# Hydrogen content from the infrared sum rule: margin comments

**The statement.** A film contains $N$ Si–H oscillators per volume, each with effective charge $e^*$ and reduced mass $m$, in a background of refractive index $n$. Their integrated absorption is

$$S\equiv\int_0^\infty\alpha\,d\omega=\frac{\pi N e^{*2}}{2\varepsilon_0\,n\,c\,m}.\tag{1}$$

Units are SI, $\omega$ is the angular frequency, and fields vary as $e^{-i\omega t}$. The film is nonmagnetic, with relative permittivity $\varepsilon=\varepsilon_1+i\varepsilon_2$ and complex index $\tilde n=\sqrt{\varepsilon}=\eta+i\kappa$. The attenuation coefficient of the intensity is $\alpha=2\omega\kappa/c$. On the wavenumber scale $\nu=\omega/2\pi c$ the area is $\tilde S=\int\alpha\,d\nu=S/2\pi c$.

**At "reduced mass": one bond, one mode.** The model consists of an atom X, which is H or D, of mass $m_X$, and a silicon atom of mass $M$. They are joined by a spring $k$ and move along the bond axis. With displacements $x_X$ and $x_{\rm Si}$, the stretch is $x=x_X-x_{\rm Si}$, and it produces a dipole $P=qx$. The charge $q$ couples the bond to the macroscopic field, so any local-field factor, taken as independent of frequency, is contained in it. If $E_\parallel$ is the field component along the bond,

$$m_X\ddot x_X=-kx+qE_\parallel,\qquad M\ddot x_{\rm Si}=kx-qE_\parallel .$$

Divide each equation by its mass, subtract, and add a damping term with rate $\gamma>0$:

$$\ddot x+\gamma\dot x+\omega_0^2x=\frac{q}{m}E_\parallel,\qquad \frac1m=\frac1{m_X}+\frac1M,\qquad \omega_0^2=\frac km .\tag{2}$$

The reduced mass appears because the field pushes the two atoms in opposite directions, and their accelerations add in $\ddot x$.

**At "effective charge": a factor of three.** Take the bonds to be independent and randomly oriented. A bond at angle $\theta$ to the field feels $E\cos\theta$, and its dipole is projected back on the field direction with a second $\cos\theta$. The average over the sphere is $\langle\cos^2\theta\rangle=1/3$, so the charge in (1) is

$$e^{*2}=\frac{q^2}{3}.$$

Putting the bond charge $q$ itself into (1) would give one third of the true density.

Represent all other polarisation of the film by a real constant $n^2$. Solving (2) at frequency $\omega$ and adding the dipoles of all species $j$, here Si–H and Si–D, gives

$$\varepsilon(\omega)=n^2+\sum_j\frac{\Omega_j^2}{\omega_j^2-\omega^2-i\gamma_j\omega},\qquad \Omega_j^2=\frac{N_je^{*2}}{\varepsilon_0m_j}.\tag{3}$$

Here $m_j$ is the reduced mass of species $j$ and $\omega_j$ its resonance frequency. For a single species the index is dropped and the resonance is called $\omega_0$.

**At the integral sign: why the width drops out.** For one species, (3) gives

$$\omega\varepsilon_2=\frac{\Omega^2\gamma\,\omega^2}{(\omega_0^2-\omega^2)^2+\gamma^2\omega^2}=\frac{\Omega^2\gamma}{u^2+\gamma^2},\qquad u=\omega-\frac{\omega_0^2}{\omega}.$$

The substitution $\omega\to\omega_0^2/\omega$ maps the positive axis onto itself, reverses the sign of $u$, and replaces the measure $d\omega$ by $(\omega_0^2/\omega^2)\,d\omega$. The mean of the two measures is $du/2$. Therefore

$$\int_0^\infty\omega\varepsilon_2\,d\omega=\frac{\Omega^2}{2}\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\frac{\pi}{2}\,\Omega^2 .\tag{4}$$

Both $\gamma$ and $\omega_0$ have disappeared, without any assumption that the line is narrow.

Since $\varepsilon_2=2\eta\kappa$, the attenuation coefficient is $\alpha=\omega\varepsilon_2/\eta c$. To first order in $\Omega^2$ one may set $\eta=n$ in this expression, and (4) then becomes (1).

**At "film index": which index, when it varies across the band?** The real index $\eta$ changes through the resonance, yet (1) holds to all orders in $\Omega^2$ if $n$ is the background index. To see this, write (3) as

$$\omega\varepsilon=n^2\omega+\sum_j\frac{\Omega_j^2}{\omega_j^2/\omega-\omega-i\gamma_j}.$$

For $\operatorname{Im}\omega>0$ each denominator has a negative imaginary part, so every term on the right has a positive one. Hence $\varepsilon$ has neither zeros nor poles in the upper half plane, and its square root is analytic there. At large $|\omega|$,

$$\tilde n-n\simeq-\frac{1}{2n\omega^2}\sum_j\Omega_j^2 .$$

Integrate $\omega(\tilde n-n)$ along the real axis and back over a large upper semicircle; the total is zero. The semicircle contributes $-i\pi\sum_j\Omega_j^2/2n$. On the real axis $\tilde n(-\omega)=\tilde n(\omega)^*$, so the real part of the integrand is odd and cancels, while the imaginary part contributes $2i\int_0^\infty\omega\kappa\,d\omega=icS$. It follows that

$$S=\frac{\pi}{2nc}\sum_j\Omega_j^2=\frac{\pi e^{*2}}{2\varepsilon_0nc}\sum_j\frac{N_j}{m_j}.\tag{5}$$

This is (1) for each species, and it shows that the contributions to the total area add even when the bands overlap.

As a numerical case, take a strong oscillator with $\Omega=n\omega_0$ and $\gamma=\omega_0/5$. At resonance $\eta$ is 1.75 times $n$. Numerical integration of $2\omega\kappa/c$, with the full square root of (3), gives 1.0000 times the right side of (1).

**At the step from H to D: the band moves and shrinks.** Assume that the isotope changes the mass and leaves $k$, $q$ and $n$ unchanged. With $m_{\rm H}$ and $m_{\rm D}$ the reduced masses of the two bonds, (1) and (2) give

$$\frac{\omega_{\rm D}}{\omega_{\rm H}}=\sqrt{\frac{m_{\rm H}}{m_{\rm D}}},\qquad \frac{S_{\rm D}/N_{\rm D}}{S_{\rm H}/N_{\rm H}}=\frac{m_{\rm H}}{m_{\rm D}}=\left(\frac{\omega_{\rm D}}{\omega_{\rm H}}\right)^2 .\tag{6}$$

The area per bond thus falls as the square of the band frequency. If the area is first divided by that frequency, the density follows from a constant $A$ with a different isotope dependence:

$$N=A\,\frac{S}{\omega_0},\qquad A=\frac{2\varepsilon_0nc\,m\,\omega_0}{\pi e^{*2}},\qquad \frac{A_{\rm D}}{A_{\rm H}}=\sqrt{\frac{m_{\rm D}}{m_{\rm H}}}.\tag{7}$$

For a model of deuterated amorphous silicon, assume $k=$ 230 N/m, $n=$ 3.4, a charge $q$ of 0.5 elementary charges, and a width $\gamma/2\pi c=$ 80 cm⁻¹ for both bands. The atomic masses are 1.008 amu for H, 2.014 amu for D and 28.09 amu for Si. All film values below belong to this model. The area per bond on the wavenumber scale is $\tilde S/N=e^{*2}/4\varepsilon_0nc^2m$.

| Quantity | Si–H | Si–D |
|---|---|---|
| Reduced mass (amu) | 0.9731 | 1.879 |
| Band position $\nu_0$ (cm⁻¹) | 2003 | 1441 |
| Area per bond $\tilde S/N$ (cm) | 1.22 × 10⁻¹⁷ | 6.33 × 10⁻¹⁸ |
| Constant $A$ (cm⁻²) | 1.64 × 10²⁰ | 2.28 × 10²⁰ |

The frequency ratio is 0.720 and the ratio of the areas per bond is 0.518. Applying $A_{\rm H}$ to the Si–D band returns 0.720 times the true deuterium density.

Compared bond for bond, the Si–D band is both lower in frequency and weaker than the Si–H band. The figure shows $\alpha/N$ for each, to first order in $\Omega^2$, with the same $k$, $q$ and $n$ and the common width of 80 cm⁻¹. The peak moves from 2003 to 1441 cm⁻¹, and because the widths are equal, its height falls by the same factor as the area, $m_{\rm H}/m_{\rm D}=$ 0.518.

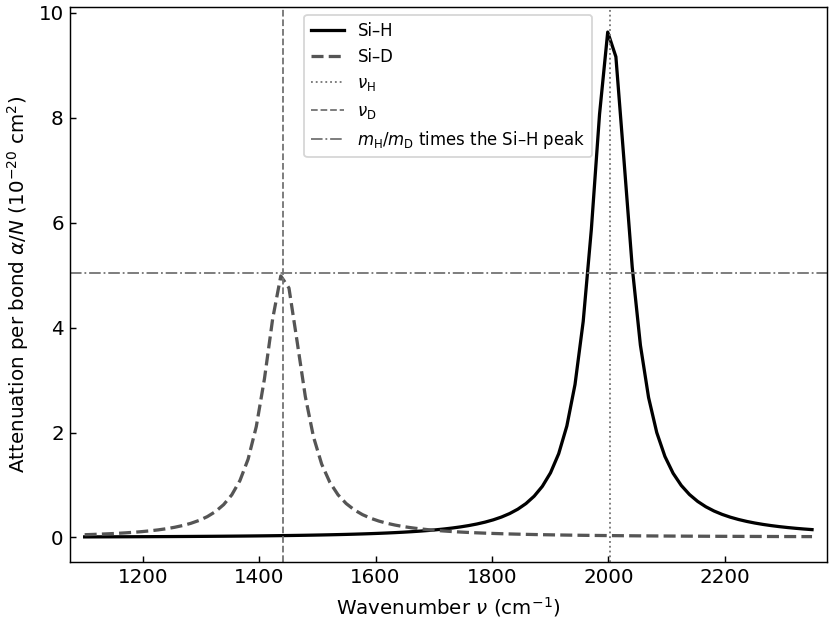

**At "band area": from two readings to two densities.** Suppose that the full areas of the two bands, tails included, are $\tilde S_{\rm H}=$ 30000 cm⁻² and $\tilde S_{\rm D}=$ 20000 cm⁻². These are made-up readings, each standing for one term of (5). Division by the areas per bond gives $N_{\rm H}=$ 2.45 × 10²¹ cm⁻³ and $N_{\rm D}=$ 3.16 × 10²¹ cm⁻³. Inserting these densities in (3) and integrating $\alpha$ numerically returns a total of 50000 cm⁻², the sum of the readings.

In the isotope fraction, $e^*$ and $n$ cancel:

$$\frac{N_{\rm D}}{N_{\rm H}+N_{\rm D}}=\frac{\tilde S_{\rm D}/\nu_{\rm D}^2}{\tilde S_{\rm H}/\nu_{\rm H}^2+\tilde S_{\rm D}/\nu_{\rm D}^2}.$$

Its value is 0.563, whereas the Si–D band holds a fraction 0.400 of the area. In this example the smaller band belongs to the more abundant isotope. An absolute density does require $e^*$, since (1) fixes the product $Ne^{*2}$. Hydrogen whose motion produces no dipole adds nothing to $S$ and is not counted.

**At the limits of integration: windows and weights.** Both results of this comment hold to first order in $\Omega^2$, for a single band. Choose a window $\omega_1<\omega<\omega_2$ with $\omega_1\omega_2=\omega_0^2$ and width $W=\omega_2-\omega_1$. The substitution that led to (4) maps this window onto itself, and $u$ runs from $-W$ to $W$. Hence

$$\frac{S_{\rm window}}{S}=\frac2\pi\arctan\frac W\gamma .$$

A window 400 cm⁻¹ wide contains a fraction 0.874 of either model band. A density read from that window must be divided by this fraction.

The weighted integral $\int\alpha\,d\omega/\omega$ also differs from the quantity $S/\omega_0$ in (7). Put $y=\omega^2$ and $g=\gamma/2\omega_0<1$. The denominator of $\varepsilon_2$ becomes $(y-\omega_0^2+\gamma^2/2)^2+\gamma^2\omega_0^2(1-g^2)$, and the integral over $y$ is an arctangent, with the result

$$\int_0^\infty\frac{\alpha}{\omega}\,d\omega=\frac{S}{\omega_0}\,\frac{2\arccos g}{\pi\sqrt{1-g^2}} .$$

The last factor is 0.9875 for Si–H and 0.9827 for Si–D, and it tends to 1 as $g\to0$. The weighted integral therefore depends on the line width, while $S$ does not.

**Back at "reduced mass": the silicon atom is not free.** Tie the silicon atom to a rigid network by a second spring $K$, which adds $Kx_{\rm Si}^2/2$ to the energy. In the coordinates $\sqrt{m_X}\,x_X$ and $\sqrt M\,x_{\rm Si}$ the dynamical matrix is

$$\Phi=k\,\mathbf v\mathbf v^{T}+\frac KM\begin{pmatrix}0&0\\0&1\end{pmatrix},\qquad \mathbf v=\begin{pmatrix}1/\sqrt{m_X}\\-1/\sqrt M\end{pmatrix},\qquad |\mathbf v|^2=\frac1m .$$

Its trace is $\omega_0^2+K/M$ and its determinant is $kK/m_XM$, so the two modes have

$$\omega_\pm^2=\frac12\left[\omega_0^2+\frac KM\pm\sqrt{\left(\omega_0^2+\frac KM\right)^2-\frac{4kK}{m_XM}}\,\right].$$

A mode with unit eigenvector $\mathbf e_\pm$ is driven by the force $q(\mathbf v\cdot\mathbf e_\pm)E_\parallel$ and contributes to the dipole with the same factor $q(\mathbf v\cdot\mathbf e_\pm)$. With each mode damped separately, it enters (3) with strength $f_\pm\Omega^2$, where $f_\pm=m(\mathbf v\cdot\mathbf e_\pm)^2$. The eigenvectors form an orthonormal basis, so

$$f_++f_-=1 .$$

By (5), the total area is still (1), for any $K$. The second relation $f_+\omega_+^2+f_-\omega_-^2=m\,\mathbf v^T\Phi\mathbf v=\omega_0^2+Km/M^2$ fixes how it is divided:

$$f_+=\frac{\omega_0^2+Km/M^2-\omega_-^2}{\omega_+^2-\omega_-^2}.$$

An assumed $K=$ 200 N/m gives the following values.

| Quantity | Si–H | Si–D |
|---|---|---|
| Upper mode (cm⁻¹) | 2004 | 1444 |
| Lower mode (cm⁻¹) | 341 | 335 |
| Share $f_-$ of the lower mode | 3.2 × 10⁻⁵ | 2.3 × 10⁻⁴ |

For both isotopes the upper, stretching band carries all but less than one part in a thousand of the sum.

In the limit $K\to\infty$ the upper mode moves to infinite frequency and takes the share $m/M$ with it. The band that remains lies at $\sqrt{k/m_X}$ and has the share $m/m_X$. Its area is (1) with the bare mass $m_X$ in place of $m$. The bare mass thus describes the band of a clamped silicon atom, and the reduced mass describes the sum over both modes.

**At "sum rule": the general statement.** Now treat the two atoms quantum mechanically, with any binding potential $V(x_X,x_{\rm Si})$, harmonic or not:

$$\hat H=\frac{p_X^2}{2m_X}+\frac{p_{\rm Si}^2}{2M}+V .$$

The dipole $P=qx$ commutes with $V$, so the kinetic energy determines the double commutator:

$$[P,[\hat H,P]]=\hbar^2q^2\left(\frac1{m_X}+\frac1M\right)=\frac{\hbar^2q^2}{m}.$$

Take its expectation value in an eigenstate $a$ and insert a complete set of eigenstates $b$. With $\omega_{ba}=(E_b-E_a)/\hbar$, this gives the Thomas–Reiche–Kuhn sum rule

$$\sum_b\omega_{ba}|P_{ba}|^2=\frac{\hbar q^2}{2m}.\tag{8}$$

Let the states have thermal populations $w_a$, with $\sum_aw_a=1$. In linear response, each pair with $E_b>E_a$ supplies one term of (3), with resonance $\omega_{ba}$ and non-negative strength

$$\Omega_{ba}^2=\frac{2N}{3\varepsilon_0\hbar}\,(w_a-w_b)\,\omega_{ba}|P_{ba}|^2 .$$

Each line is assigned a positive damping rate, on which (5) does not depend. Because $\omega_{ab}=-\omega_{ba}$, the sum over pairs can be regrouped as a thermal average of (8):

$$\sum_{\rm pairs}\Omega_{ba}^2=\frac{2N}{3\varepsilon_0\hbar}\sum_aw_a\sum_b\omega_{ba}|P_{ba}|^2=\frac{Nq^2}{3\varepsilon_0m}=\Omega^2 .$$

Equation (5) then gives (1) again. The potential and the temperature distribute the area among the lines and leave its total unchanged.

The one-mode model is the case in which a single frequency carries the whole sum. Its levels $l=0,1,2,\dots$ are connected to their neighbours by $|P_{l+1,l}|^2=(l+1)\hbar q^2/2m\omega_0$. All these transitions lie at $\omega_0$, and $\sum_l(w_l-w_{l+1})(l+1)=\sum_lw_l=1$. They merge into the single line of (3) with strength $\Omega^2$ at every temperature.

**At the premises: what a common charge for H and D requires.** If the dipole is a nonlinear function $P(x)$, the double commutator is $\hbar^2P'(x)^2/m$, and $q^2$ is replaced by the thermal average $\langle P'(x)^2\rangle$. For $P=qx+q_2x^2/2$ and the ground state of the harmonic bond,

$$\langle P'^2\rangle=q^2+\frac{\hbar\,q_2^2}{2\sqrt{km}},$$

which depends on the isotope. Equation (1) with one $e^*$ for both isotopes, and with it the area ratio in (6), therefore rests on a dipole that is linear in the stretch. The other premises are linear response, independent and randomly oriented bonds moving along their axes, a real and constant background $n^2$, and an integral that covers all the vibrational lines of the bond.